\section*{Question: which $q(0)$ does the bath sit around after a position measurement?}

I describe a hydrogen atom on Pd(111) as a free particle coupled to a bath of oscillators, with memory friction $\gamma(t)$ of strength $\gamma$ and Drude cutoff $\omega_D$. My notes on the initial slip say this. If the bath starts in equilibrium around $q=0$, the term $-M\gamma(t)q(0)$ gives the particle a momentum kick $-M\gamma q(0)$ over a time of order $1/\omega_D$. If the bath starts in equilibrium around $q(0)$, the kick is absent. A measurement made on the total Gibbs state needs an extra kernel that couples real-time and imaginary-time paths. The equilibrium $\langle p^2\rangle$ contains a term $(M\gamma\hbar/\pi)\ln\omega_D$.

But my atom has just had its position measured with a finite resolution, so it is a wave packet. What is ``$q(0)$'' then, and is the kick still absent?

\section*{Answer}

The mean kick is absent, but its spread is not. The second statement in your notes assumes that the initial position is one sharp number. A packet of width $\sigma$ violates this, and a bath centred on the packet then adds $M^2\gamma^2\sigma^2$ to the momentum variance once the slip is over, for a short memory and before friction acts. Measuring the total Gibbs state leaves no such term.

\subsection*{Where the assumption enters}

Take the Hamiltonian
\begin{equation}
H=\frac{p^2}{2M}+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\,u_j^2\right],\qquad u_j=x_j-\frac{c_j q}{m_j\omega_j^2}.
\end{equation}
Solving for each $x_j(t)$ with $q(t)$ as a source, and integrating by parts once, gives
\begin{equation}
\dot p(t)=-M\int_0^t\gamma(t-s)\,\dot q(s)\,ds-M\gamma(t)\,q(0)+\xi(t),
\label{eom}
\end{equation}
with
\begin{equation}
M\gamma(t)=\sum_j\frac{c_j^2}{m_j\omega_j^2}\cos\omega_jt,\qquad
\xi(t)=\sum_jc_j\left[x_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt\right].
\end{equation}
For the Drude bath $\gamma(t)=\gamma\omega_De^{-\omega_Dt}$ at $t\ge0$.

Now let the initial state be a product, with the bath in equilibrium around a position $x_c$. Then $\langle x_j(0)\rangle=c_jx_c/(m_j\omega_j^2)$, so $\xi(t)=M\gamma(t)x_c+\eta(t)$. The noise $\eta$ has zero mean, and its statistics do not depend on $x_c$. The slip force becomes
\begin{equation}
F_{\rm slip}(t)=-M\gamma(t)\,\bigl[q(0)-x_c\bigr].
\label{slip}
\end{equation}

This is the place. In \eqref{slip}, $x_c$ is a number and $q(0)$ is an operator. ``Bath equilibrated around $q(0)$'' sets the bracket to zero, which requires a state with a sharp position. In the influence functional the same force appears as the phase
\begin{equation}
\exp\left\{-\frac{i}{\hbar}\int_0^t M\gamma(s)\,(r_i-x_c)\,y(s)\,ds\right\},
\end{equation}
where $y$ is the difference of the forward and backward paths and $r_i$ is the mean of their starting points. The initial density matrix is integrated over $r_i$, so one choice of $x_c$ cannot remove the phase for every $r_i$ in the packet.

\subsection*{The correction}

A Laplace transform solves \eqref{eom}. Let $g(t)$ have the transform $\hat g(z)=1/[z+\hat\gamma(z)]$, with $\hat\gamma(z)=\gamma\omega_D/(z+\omega_D)$. Then
\begin{equation}
p(t)=g(t)\,p(0)+M\dot g(t)\,\bigl[q(0)-x_c\bigr]+\int_0^tg(t-s)\,\eta(s)\,ds .
\label{sol}
\end{equation}
For $\omega_D>4\gamma$,
\begin{equation}
g(t)=\frac{\lambda_2e^{-\lambda_1t}-\lambda_1e^{-\lambda_2t}}{\lambda_2-\lambda_1},\qquad
\dot g(t)=-\gamma\omega_D\,\frac{e^{-\lambda_1t}-e^{-\lambda_2t}}{\lambda_2-\lambda_1},
\end{equation}
\begin{equation}
\lambda_{1,2}=\frac{\omega_D}{2}\left(1\mp\sqrt{1-\frac{4\gamma}{\omega_D}}\right).
\end{equation}
When $\omega_D\to\infty$ at fixed $t>0$, $\dot g(t)\to-\gamma e^{-\gamma t}$. This is the kick in your notes, followed by ordinary friction.

Let the measurement leave a real Gaussian packet centred at $q_0$, with position variance $\sigma^2$. Its momentum variance is $\hbar^2/4\sigma^2$, and its symmetrised position--momentum covariance is zero. The particle and $\eta$ are uncorrelated, so \eqref{sol} gives
\begin{equation}
\langle p(t)\rangle=M\dot g(t)\,(q_0-x_c),
\end{equation}
\begin{equation}
{\rm Var}\,p(t)=g^2(t)\,\frac{\hbar^2}{4\sigma^2}+M^2\dot g^2(t)\,\sigma^2+N(t).
\label{var}
\end{equation}
Here $N(t)$ is the variance of the noise integral and depends on neither $\sigma$ nor $x_c$.

Choosing $x_c=q_0$ removes the mean. The term $M^2\dot g^2\sigma^2$ survives, and it is the first correction to ``no kick''. Since \eqref{sol} is linear in $q(0)$, the slip adds no higher power of $\sigma$ to this variance. The root-mean-square kick equals the mean kick of a packet displaced from the bath centre by $\sigma$.

Integrating \eqref{sol} over time shows what the kick does. The initial offset $q(0)-x_c$ contributes $g(t)[q(0)-x_c]$ to the later offset, and $g\to0$. Each part of the packet is pulled back towards the bath centre.

\subsection*{Why a measured Gibbs state has no such term}

Now measure the position in the total state $\rho_\beta\propto e^{-\beta H}$, where $\beta=1/k_BT$. The outcome $q_0$ multiplies the state from both sides by
\begin{equation}
K(q)=(2\pi\sigma^2)^{-1/4}\exp\left[-\frac{(q-q_0)^2}{4\sigma^2}\right].
\end{equation}
Combine the slip term with $\xi$ into one force,
\begin{equation}
\zeta(t)=\sum_jc_j\left[u_j(0)\cos\omega_jt+\frac{p_j(0)}{m_j\omega_j}\sin\omega_jt\right],\qquad
p(t)=g(t)\,p(0)+\int_0^tg(t-s)\,\zeta(s)\,ds .
\end{equation}
This force contains the relative coordinates $u_j$ and commutes with $q(0)$. Hence $[K,p(t)]=i\hbar g(t)K'$, and
\begin{equation}
Kp^2(t)K=p(t)K^2p(t)-i\hbar g\,p(t)KK'+i\hbar g\,KK'p(t)+\hbar^2g^2K'^2 .
\end{equation}
The Hamiltonian is unchanged when $q$ moves by $a$ and every $x_j$ moves by $c_ja/(m_j\omega_j^2)$. The result therefore cannot depend on $q_0$, and one may integrate over $q_0$, taking Gibbs averages per unit length. With $\int K^2dq_0=1$, $\int KK'dq_0=0$ and $\int K'^2dq_0=1/4\sigma^2$,
\begin{equation}
\langle p^2(t)\rangle_{\rm corr}=P_\beta+g^2(t)\,\frac{\hbar^2}{4\sigma^2}.
\label{corr}
\end{equation}
The same steps give $\langle p(t)\rangle_{\rm corr}=0$. Here $P_\beta$ is the equilibrium $\langle p^2\rangle$. There is no term in $\sigma^2$, because the bath is correlated with each position in the packet and not with its centre alone.

In path-integral form, the extra kernel carries this correlation. An imaginary-time path $\bar q(\tau)$ acts as a source for the oscillators and gives $\xi(t)$ the mean $\int_0^{\hbar\beta}k(t,\tau)\,\bar q(\tau)\,d\tau$, where the thermal correlator of each oscillator yields
\begin{equation}
k(t,\tau)=\sum_j\frac{c_j^2}{2m_j\omega_j}\,\frac{\cosh[\omega_j(\hbar\beta/2-\tau)+i\omega_jt]}{\sinh(\hbar\beta\omega_j/2)}.
\end{equation}
For a constant path $\bar q$, the integral equals $M\gamma(t)\bar q$, which cancels the slip force of a particle at that same $\bar q$.

\subsection*{And the logarithm?}

It belongs to $P_\beta$, not to the kick. The fluctuation--dissipation theorem gives
\begin{equation}
P_\beta=\frac{M\hbar}{\pi}\int_0^\infty \frac{\gamma\omega_D^2\,\omega\coth(\hbar\omega/2k_BT)}{(\omega^2+\lambda_1^2)(\omega^2+\lambda_2^2)}\,d\omega ,
\end{equation}
and, with $\nu=2\pi k_BT/\hbar$ and the digamma function $\psi$,
\begin{equation}
P_\beta=Mk_BT+\frac{M\hbar\gamma\omega_D}{\pi(\lambda_2-\lambda_1)}\left[\psi\!\left(1+\frac{\lambda_2}{\nu}\right)-\psi\!\left(1+\frac{\lambda_1}{\nu}\right)\right].
\end{equation}
Since $\psi(1+x)$ approaches $\ln x$ at large $x$, the cutoff-dependent part grows as $(M\gamma\hbar/\pi)\ln\omega_D$ when $\omega_D\to\infty$ at fixed $T$ and $\gamma$. The kick term has a finite limit.

\subsection*{How large is it for your atom?}

I use a model of your system: free motion along one direction of a flat surface, mass 1.008 amu and temperature 50 K. The friction rate $\gamma=$ 10¹² s$^{-1}$ and the cutoff $\omega_D=$ 10¹⁴ s$^{-1}$ are assumed. The results belong to this model and are not measured properties of Pd(111).

The kick is largest when $\ddot g=0$, at
\begin{equation}
t_s=\frac{\ln(\lambda_2/\lambda_1)}{\lambda_2-\lambda_1},
\end{equation}
which is 46.8 fs here. At that time $\dot g=-\lambda_1e^{-\lambda_1t_s}$ and $g=(\omega_D/\lambda_2)e^{-\lambda_1t_s}$. Because $\lambda_1\lambda_2=\gamma\omega_D$, their quotient is $-\gamma$. The ratio of the second term in \eqref{var} to the first is then
\begin{equation}
R=\left(\frac{2M\gamma\sigma^2}{\hbar}\right)^2,
\end{equation}
in which the cutoff has dropped out. The two terms are equal at
\begin{equation}
\sigma_*=\sqrt{\frac{\hbar}{2M\gamma}},
\end{equation}
which is 1.77 \AA.

The table lists the root-mean-square kick as a velocity $|\dot g(t_s)|\sigma$, the ratio $R$, and the kick term as a percentage of the full variance \eqref{corr} after a correlated preparation at the same time.

\begin{center}
\begin{tabular}{cccc}
$\sigma$ (\AA) & rms kick (m/s) & $R$ & kick term / Eq.~\eqref{corr} (\%)\\
\hline
0.5 & 48.2 & 0.00630 & 0.285\\
1 & 96.4 & 0.101 & 1.73\\
2 & 193 & 1.61 & 7.93\\
4 & 385 & 25.8 & 32.9
\end{tabular}
\end{center}

So the resolution of your measurement decides the matter. In the first two rows, the packet's own quantum momentum spread exceeds the spread of the kick. In the last two rows the order is reversed. Since $R$ grows as $\sigma^4$, halving the resolution width lowers it by a factor of 16. Doubling $\gamma$ raises it by a factor of 4.

The root-mean-square velocity spread at $t_s$ is plotted against the packet width $\sigma$, separately for the slip kick and for the packet's own momentum, with $T=$ 50 K, $\gamma=$ 10¹² s$^{-1}$ and $\omega_D=$ 10¹⁴ s$^{-1}$ held fixed. The kick rises as $\sigma$ and the packet's own spread falls as $1/\sigma$, so they cross at $\sigma_*=$ 1.77 \AA. At the crossing both lie below the horizontal line, which marks the equilibrium spread $\sqrt{P_\beta}/M$.

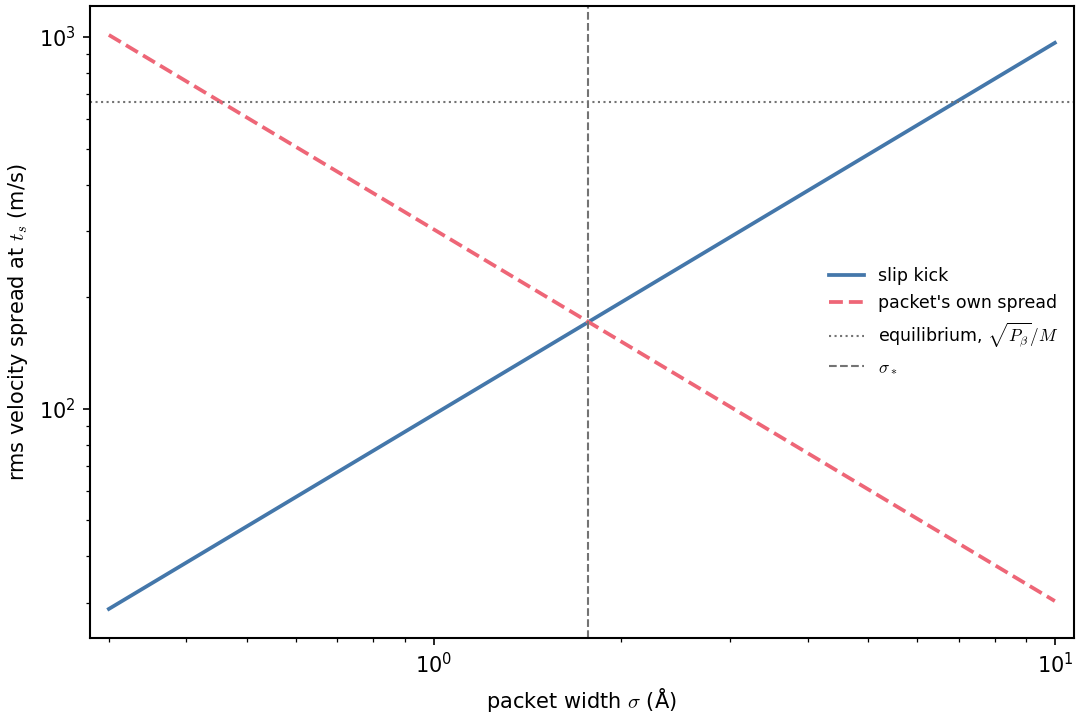

For a packet with $\sigma\ll\sigma_*$, you may centre the bath on the measured position and drop the slip term against the packet's own momentum spread. For a wider packet, keep the term $M^2\dot g^2\sigma^2$ if the bath really was prepared independently around $q_0$. If the atom and the surface were in joint equilibrium before the measurement, use \eqref{corr}.